## Charge and width of a bond density

In a diamond-type crystal, density centred on the bond midpoints adds its own term to each structure factor $F$. Dividing this term by the geometric sum $G_{16c}$ of the phase factors of all midpoints in the cell leaves the scattering $f$ of a single bond. For a spherical Gaussian of charge $q$ and width $\sigma$,

$$f = q\,e^{-2\pi^2\sigma^2 s},\qquad s=|h|^2/a^2,$$

where $|h|^2=h^2+k^2+l^2$ and $a$ is the cubic cell edge. The example is a calculated model with chosen Gaussian charges, not a measured crystal.

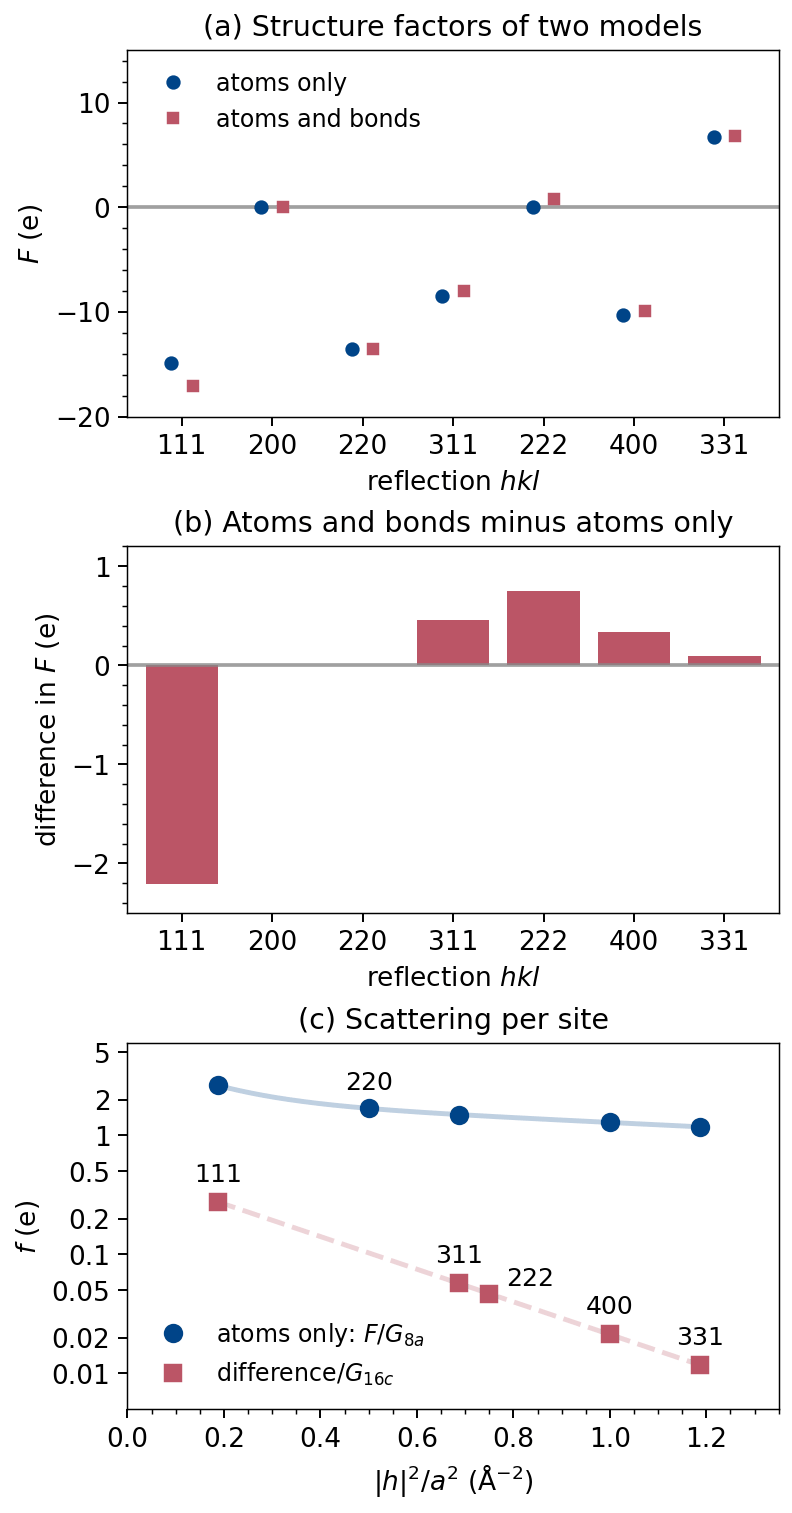

The bars in (b) differ in sign and size, but after division by $G_{16c}$ they fall on one straight line in (c), the mark of a single Gaussian on a logarithmic scale. Its slope gives the width. Between 111 and 400, $f$ falls by a factor of about 13 while $s$ rises by 0.81 Å⁻², so

$$\sigma^2\approx\frac{\ln 13}{2\pi^2\times0.81}\approx0.16\ \text{Å}^2,\qquad \sigma\approx0.40\ \text{Å}.$$

The charge is the value of the line at $s=0$, where no reflection is drawn. From 111 the line must be continued over 0.19 Å⁻², which multiplies the value read there by $e^{2\pi^2\times0.16\times0.19}\approx1.8$. The result is the number of electrons in each bond.

The upper curve shows when such an extrapolation fails. Its nearly straight right-hand part, continued to $s=0$, gives about 2 e, yet each model atom carries 5 e. The missing 3 e are diffuse: they scatter mainly at small $s$ and cause the upturn towards 111. A charge found by extrapolation therefore includes only density compact enough to scatter in the range used.

In an experiment, most of these differences would also depend on the atomic model subtracted. The 222 reflection is an exception here, because the spherical atoms cancel in it.